\section*{How much infrared light can a very thin silicide film on silicon absorb?}

I have a Pd$_2$Si film, 4 nm thick, on silicon at 300 K. Light of wavelength 15 $\mu$m arrives from vacuum at normal incidence. I treat the silicon as transparent and so thick that no light comes back from its far side. If I were free to choose the sheet resistance of the film, what is the largest fraction of the light that it could absorb, and which sheet resistance would give it? How near does my film come, and how carefully would I have to control its thickness?

\subsection*{Answer}

Let $n$ be the refractive index of the silicon, $R_s$ the sheet resistance of the film and $Z_0=\mu_0c$ the impedance of vacuum, 376.7 $\Omega$. With $y=Z_0/R_s$, a thin ohmic film absorbs the fraction
\begin{equation}
A=\frac{4y}{(1+n+y)^2}\le\frac{1}{1+n},
\label{eq:result}
\end{equation}
and equality holds at $y=1+n$, that is, at $R_s=Z_0/(1+n)$. The derivation solves Maxwell's equations inside the film, takes the thin limit, and then does the energy balance.

\subsubsection*{Premises and conventions}

The film fills $0<z<d$, with vacuum at $z<0$ and silicon at $z>d$. All three media are nonmagnetic, uniform and isotropic. Fields are complex amplitudes with time factor $e^{-i\omega t}$, in SI units. The wave travels along $+z$, with its electric field $E$ along $x$ and its magnetic field $H$ along $y$. The vacuum wavenumber is $k_0=\omega/c=2\pi/\lambda$.

The silicon has a real index $n$ and carries an outgoing wave alone. The current density in the film, displacement current included, is $\sigma E$ with a real, positive and local $\sigma$. The sheet resistance is then $R_s=1/(\sigma d)$, so that
\begin{equation}
y=\frac{Z_0}{R_s}=Z_0\sigma d .
\label{eq:y}
\end{equation}
It is convenient to use $h=Z_0H$, which has the unit of an electric field. A wave travelling along $+z$ has $h=E$ in vacuum and $h=nE$ in silicon. A wave travelling along $-z$ in vacuum has $h=-E$.

\subsubsection*{Step 1: the fields inside the film}

Faraday's law gives $dE/dz=i\omega\mu_0H$, and Amp\`ere's law gives $-dH/dz=\sigma E$. Since $\omega\mu_0/Z_0=k_0$, these become
\begin{equation}
\frac{dE}{dz}=ik_0h,\qquad \frac{dh}{dz}=-Z_0\sigma E .
\label{eq:ode}
\end{equation}
Differentiating the first equation and inserting the second yields
\begin{equation}
\frac{d^2E}{dz^2}=-q^2E,\qquad q^2=ik_0Z_0\sigma=i\omega\mu_0\sigma=\frac{2i}{\delta^2},
\qquad \delta=\sqrt{\frac{2}{\omega\mu_0\sigma}} .
\label{eq:skin}
\end{equation}
The root $q=(1+i)/\delta$ makes $e^{iqz}$ decay as $e^{-z/\delta}$, so $\delta$ is the skin depth.

The tangential fields $E$ and $H$ are continuous at both faces, because no surface current is placed there: the current is spread through the film. At the silicon face, let $E(d)=E_d$. The outgoing wave in silicon then fixes $h(d)=nE_d$, and equation \eqref{eq:ode} fixes the slope $E'(d)=ik_0nE_d$. The solution with this value and slope is
\begin{equation}
E(z)=E_d\left[\cos q(d-z)-\frac{ik_0n}{q}\sin q(d-z)\right].
\label{eq:inside}
\end{equation}
Now define two dimensionless numbers,
\begin{equation}
\kappa=k_0d=\frac{2\pi d}{\lambda},\qquad s=qd,\qquad s^2=ik_0Z_0\sigma d^2=iy\kappa .
\label{eq:kappa}
\end{equation}
Setting $z=0$ in \eqref{eq:inside}, and using $h=E'/(ik_0)$ for the magnetic field, gives the fields at the vacuum face:
\begin{align}
\frac{E(0)}{E_d}&=\cos s-i\kappa n\,\frac{\sin s}{s},
\label{eq:E0}\\
\frac{h(0)}{E_d}&=n\cos s+y\,\frac{\sin s}{s}.
\label{eq:h0}
\end{align}
In the second line the coefficient of $\sin s$ is first $-iq/k_0=-is/\kappa$. Writing it as $-is^2/(\kappa s)$ and inserting $s^2=iy\kappa$ turns it into $y/s$.

\subsubsection*{Step 2: the thin limit}

From \eqref{eq:skin} and \eqref{eq:kappa}, $|s|^2=y\kappa=2d^2/\delta^2$. A film much thinner than the skin depth therefore has $|s|\ll1$. A film much thinner than the wavelength, on both the vacuum and the silicon side, has $\kappa\ll1$ and $n\kappa\ll1$. Formally, let $\kappa\to0$ while $y$ and $n$ stay fixed. Then $s\to0$, $\cos s\to1$ and $\sin s/s\to1$, so
\begin{equation}
E(0)=E_d,\qquad h(0)=(n+y)E_d .
\label{eq:sheet}
\end{equation}
The electric field is the same on both faces, while the magnetic field drops by the sheet current: $H(0)-H(d)=E_d/R_s$.

The leading correction to the absorbed fraction is of second order in $\kappa$. To see this, note that $\cos s$ and $\sin s/s$ are power series in $s^2=iy\kappa$ with real coefficients. Hence \eqref{eq:E0} and \eqref{eq:h0} are power series in $i\kappa$ with real coefficients, and replacing $\kappa$ by $-\kappa$ conjugates both of them. The incident amplitude at the vacuum face is $[E(0)+h(0)]/2$, and the energy flux is proportional to $\mathrm{Re}(hE^*)$. The absorbed fraction for finite thickness is thus
\begin{equation}
A_{\rm slab}=\frac{4\left\{\mathrm{Re}[h(0)E(0)^*]-n|E_d|^2\right\}}{|E(0)+h(0)|^2}.
\label{eq:slab}
\end{equation}
Conjugating both fields leaves this expression unchanged. It is therefore even in $\kappa$ and has no first-order term.

\subsubsection*{Step 3: reflected and transmitted amplitudes}

Take the incident electric field at the film as 1, the reflected one as $r$ and the transmitted one as $t$. On the vacuum side $E=1+r$ and $h=1-r$. Equation \eqref{eq:sheet} then reads
\begin{equation}
1+r=t,\qquad 1-r=(n+y)t .
\label{eq:bc}
\end{equation}
Adding the two equations eliminates $r$ and gives $2=(1+n+y)t$. With $r=t-1$ this means
\begin{equation}
t=\frac{2}{1+n+y},\qquad r=\frac{1-n-y}{1+n+y}.
\label{eq:rt}
\end{equation}

\subsubsection*{Step 4: the absorbed fraction}

The time-averaged energy flux $\frac12\mathrm{Re}(EH^*)$ is $|E|^2/(2Z_0)$ for a travelling wave in vacuum and $n|E|^2/(2Z_0)$ in silicon. The reflected fraction is therefore $R=|r|^2$ and the transmitted fraction is $T=n|t|^2$. What is missing from their sum has been absorbed:
\begin{align}
A&=1-R-T
=\frac{(1+n+y)^2-(1-n-y)^2-4n}{(1+n+y)^2}\nonumber\\
&=\frac{4(n+y)-4n}{(1+n+y)^2}
=\frac{4y}{(1+n+y)^2}.
\label{eq:A}
\end{align}
Joule's law gives the same answer by a separate route. The sheet dissipates $|t|^2/(2R_s)$ per unit area, and the incident flux is $1/(2Z_0)$. Their ratio is $y|t|^2$, which equals \eqref{eq:A} by \eqref{eq:rt}.

\subsubsection*{Step 5: the maximum}

Write $a=1+n$. Subtracting the absorbed fraction from $1/a$ gives a perfect square:
\begin{equation}
\frac1a-\frac{4y}{(a+y)^2}
=\frac{(a+y)^2-4ay}{a(a+y)^2}
=\frac{(a-y)^2}{a(a+y)^2}\ge0 .
\label{eq:square}
\end{equation}
The right side vanishes if and only if $y=a$. This proves that the maximum is global over all positive $y$:
\begin{equation}
A_{\max}=\frac{1}{1+n},\qquad R_s^{\rm opt}=\frac{Z_0}{1+n}.
\label{eq:max}
\end{equation}
At this point $t=1/(1+n)$ and $r=-n/(1+n)$. The light that is not absorbed divides into $R=n^2/(1+n)^2$ and $T=n/(1+n)^2$, so $n$ times as much is reflected as is transmitted.

The reason for an optimum is visible in $(1+n+y)t=2$. This is the equation of a current source feeding three conductances in parallel, 1 for the vacuum, $n$ for the silicon and $y$ for the film, with $t$ as their common voltage. The film receives the power $y|t|^2$. For $y\ll1+n$ the voltage hardly depends on $y$, and the power grows in proportion to $y$. For $y\gg1+n$ the film pulls the voltage down as $1/y$, and the power falls as $1/y$. The peak lies where the load equals the internal conductance $1+n$ of the source.

\subsubsection*{Step 6: does a reactive film get past this ceiling?}

Suppose that the current in the film is partly out of phase with the field, so that $\sigma$ is complex and $y=y_1+iy_2$ with $y_1>0$. The equations \eqref{eq:ode} are linear in the fields and keep their form, and so do the limit \eqref{eq:sheet} and the amplitudes \eqref{eq:rt}. The dissipated power now contains the in-phase part of the current, so $A=y_1|t|^2$, or
\begin{equation}
A=\frac{4y_1}{(1+n+y_1)^2+y_2^2}\le\frac{4y_1}{(1+n+y_1)^2}\le\frac1{1+n}.
\label{eq:reactive}
\end{equation}
A reactive part lowers the absorption at fixed $y_1$. The ceiling holds for every thin passive sheet that obeys \eqref{eq:sheet}, and reaching it requires $y_2=0$.

\subsubsection*{Step 7: tolerance in thickness}

Let $u=y/(1+n)$. Equations \eqref{eq:A} and \eqref{eq:max} give
\begin{equation}
\frac{A}{A_{\max}}=\frac{4u}{(1+u)^2}=1-\left(\frac{u-1}{u+1}\right)^2 .
\label{eq:u}
\end{equation}
This ratio is unchanged when $u$ is replaced by $1/u$. If the resistivity $\rho=1/\sigma$ does not depend on thickness, then $R_s=\rho/d$ and $u=d/d_{\rm opt}$, with
\begin{equation}
d_{\rm opt}=\frac{(1+n)\rho}{Z_0}.
\label{eq:dopt}
\end{equation}
A film that is too thick by some factor then absorbs as much as one that is too thin by the same factor. To keep $A\ge fA_{\max}$ with $0<f<1$, equation \eqref{eq:u} requires $|u-1|/(u+1)\le w$ with $w=\sqrt{1-f}$. Solving for $u$ gives
\begin{equation}
\frac{1-w}{1+w}\le\frac{d}{d_{\rm opt}}\le\frac{1+w}{1-w}.
\label{eq:window}
\end{equation}

\subsubsection*{Your film in numbers}

For silicon I use the compiled static relative permittivity 11.7 at 300 K (Ioffe Institute) and assume that it also holds at your wavelength. This gives $n=\sqrt{\varepsilon_r}=$ 3.421. For the film I assume a real resistivity of 3 × 10⁻⁷ $\Omega\,$m at this frequency, independent of thickness. The absorption figures below therefore belong to this model film, not to measured Pd$_2$Si.

First, the thin limit. The model film has a skin depth of 61.7 nm, more than ten times its thickness, and $\kappa=$ 0.00168. The finite-thickness formula \eqref{eq:slab} and the sheet formula \eqref{eq:A} differ by a relative amount of less than 0.001.

The sheet resistance is $R_s=\rho/d=$ 75 $\Omega$, and the other quantities follow:

\begin{center}
\begin{tabular}{lcc}
 & your model film & optimum \\
\hline
thickness (nm) & 4 & 3.52 \\
sheet resistance ($\Omega$) & 75 & 85.2 \\
$y=Z_0/R_s$ & 5.02 & 4.42 \\
absorbed fraction & 0.2253 & 0.2262 \\
reflected fraction & 0.6213 & 0.5987 \\
transmitted fraction & 0.1534 & 0.1750 \\
\end{tabular}
\end{center}

The model film is slightly thicker than the optimum and falls short of the ceiling by 0.41\,\% of the ceiling's value. If you accept at least 90\,\% of the maximum absorption, \eqref{eq:window} allows thicknesses from 1.83 nm to 6.78 nm. Your 4 nm lies inside this range, and the largest fraction that a thin film on this silicon can absorb is
\begin{equation}
A_{\max}=\frac1{1+n}=0.226.
\end{equation}

The absorption peak is broad and symmetric on the logarithmic thickness axis, and your film, marked by the vertical line, lies close to its top. The curve is the sheet formula \eqref{eq:A} as a function of film thickness, with $n=$ 3.421 and $\rho=$ 3 × 10⁻⁷ $\Omega\,$m held fixed. It touches the upper horizontal line, the ceiling $A_{\max}$, at 3.52 nm and stays above the lower one, at 90\,\% of the ceiling, throughout the allowed range of thickness.

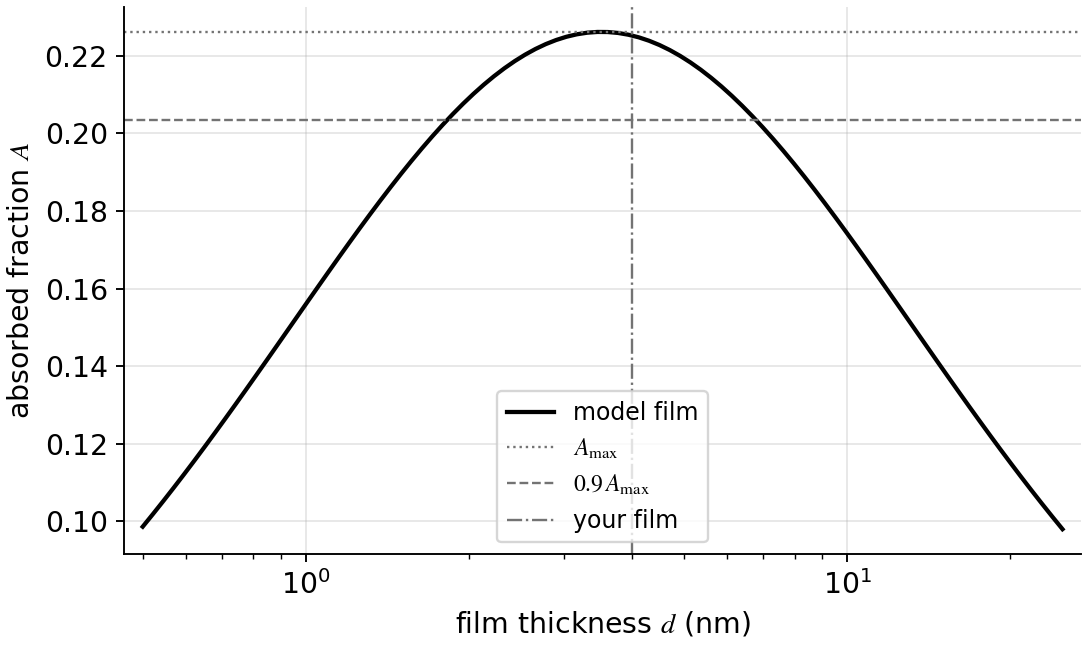

